## Office hours: what moves the gap?

**Lecturer:** Our model is a donor impurity band with one electron per donor, no magnetic order and zero temperature. Assume a semi-elliptic band of half width $D=$ 10 meV and an on-donor repulsion $U=$ 12 meV. In the alloy analogy, an electron sees level $U$ on the fraction $c$ of donors holding a frozen opposite spin, and level 0 elsewhere. Here $c=1/2$. Predict the gap's response to three changes, each made alone:

1. $U$ rises to 13.2 meV.
2. $D$ rises to 11 meV, then to 12.5 meV.
3. Acceptors remove a fraction $K=$ 0.2 of the electrons and do nothing else.

**Student:** First, why is there a gap at all?

**Lecturer:** The coherent potential approximation (CPA) gives the local Green function per spin at energy $z$:
$$G=\frac{1-c}{\zeta}+\frac{c}{\zeta-U},\qquad \zeta=z-\frac{D^2G}{4}.$$
Hence
$$z'(\zeta)=1-\frac{D^2}{4}\left[\frac{1-c}{\zeta^2}+\frac{c}{(U-\zeta)^2}\right].$$
In a gap $G$ is real and falls with $z$, so $z'>0$. Conversely, where $z'>0$, $z+i0$ gives $\zeta+i0$ and a real $G$. The bracket is smallest on $0<\zeta<U$ when $(1-c)/\zeta^3=c/(U-\zeta)^3$, so a gap requires
$$U>U_c=\frac D2\left[c^{1/3}+(1-c)^{1/3}\right]^{3/2}.$$
At $c=1/2$, $U_c=D$.

**Student:** Then a tenth more $U$ means a tenth more gap.

**Lecturer:** No, the excess $U-D$ matters. The gap is the area under $z'$ where it is positive. Near threshold that arch has height $\propto U-D$ and width $\propto\sqrt{U-D}$, so the gap goes as $(U-D)^{3/2}$. Change 1 should multiply it by about 2.02.

**Student:** Prove it.

**Lecturer:** Setting $z'=0$ at $c=1/2$ gives $\zeta=U/2\pm x$, with $x^2=(S-D)(S-3D)/32$ and $S=\sqrt{8U^2+D^2}$. Subtracting the two values of $z$,
$$E_g=(S-3D)\sqrt{\frac{S-3D}{8(S-D)}}\;\to\;\frac43\sqrt{\frac23}\,\frac{(U-D)^{3/2}}{\sqrt D}\quad(U\to D^+).$$
The gap rises from 0.877 to 1.68 meV, a factor of 1.92.

$U$ is varied in the plot of the gap, with $D=$ 10 meV and $c=1/2$ held fixed. The full formula and the threshold law start together at $U=D$, but the threshold law then climbs faster. It overestimates the gap at both marked values of $U$, and by more at the larger one, which is why it also overestimates the effect of change 1.

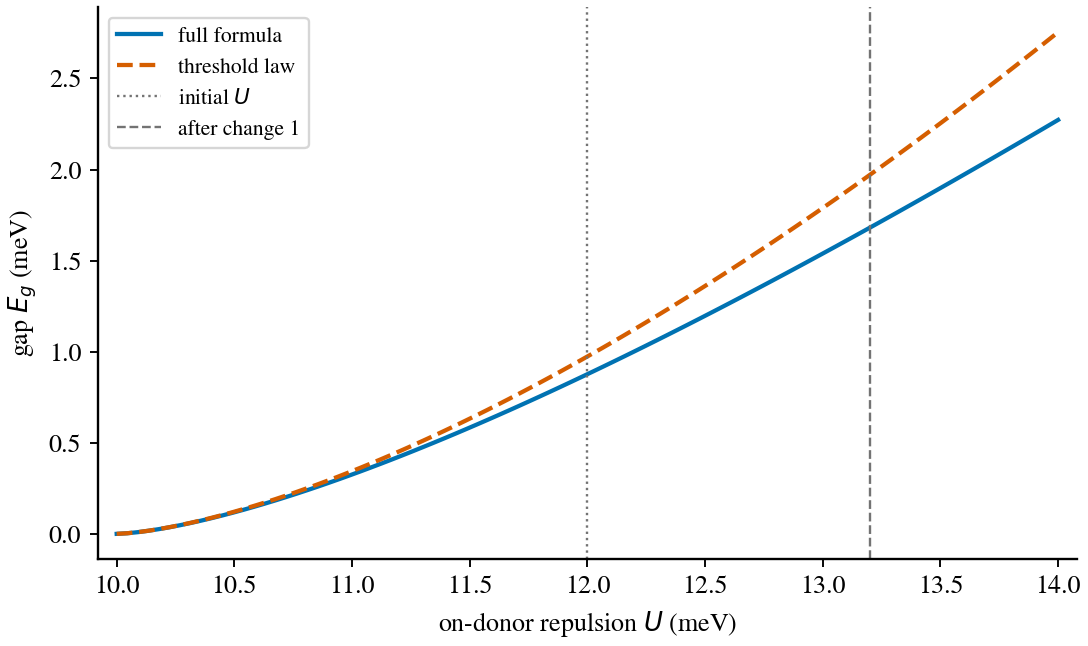

**Student:** And change 2 merely undoes that?

**Lecturer:** It shrinks the excess, so the gap falls. The threshold law predicts a factor of 0.337. The full formula gives 0.356, leaving 0.312 meV. At $D=$ 12.5 meV, $D>U$ and the gap is gone.

**Student:** Change 3 lowers $c$ to $(1-K)/2=$ 0.400. The sum of cube roots peaks at $c=1/2$, so $U_c$ falls. A better insulator!

**Lecturer:** Your first step is right: $U_c$ drops to 9.93 meV. Exchanging $c$ and $1-c$ mirrors the spectrum, so the gap has no linear term in $c-1/2$. Expect a modest change; solving $z'=0$ gives 0.919 meV, slightly wider.

But count states. A contour around the lower subband encloses $\zeta=0$ and excludes $\zeta=U$. With $dz=d\zeta+(D^2/4)\,dG$, the second term contributes a total derivative, $d(G^2)$, so the weight is the residue of $G$ at $\zeta=0$, namely $1-c$ per spin. The electrons number $c$ per spin.

**Student:** So at $c=1/2$ the subband is full, and now it is filled only to $c/(1-c)=$ 0.667.

**Lecturer:** Yes. The gap widens, but the Fermi level now lies inside the lower subband. Compensation removes the gap at the Fermi level, even though $U>U_c$.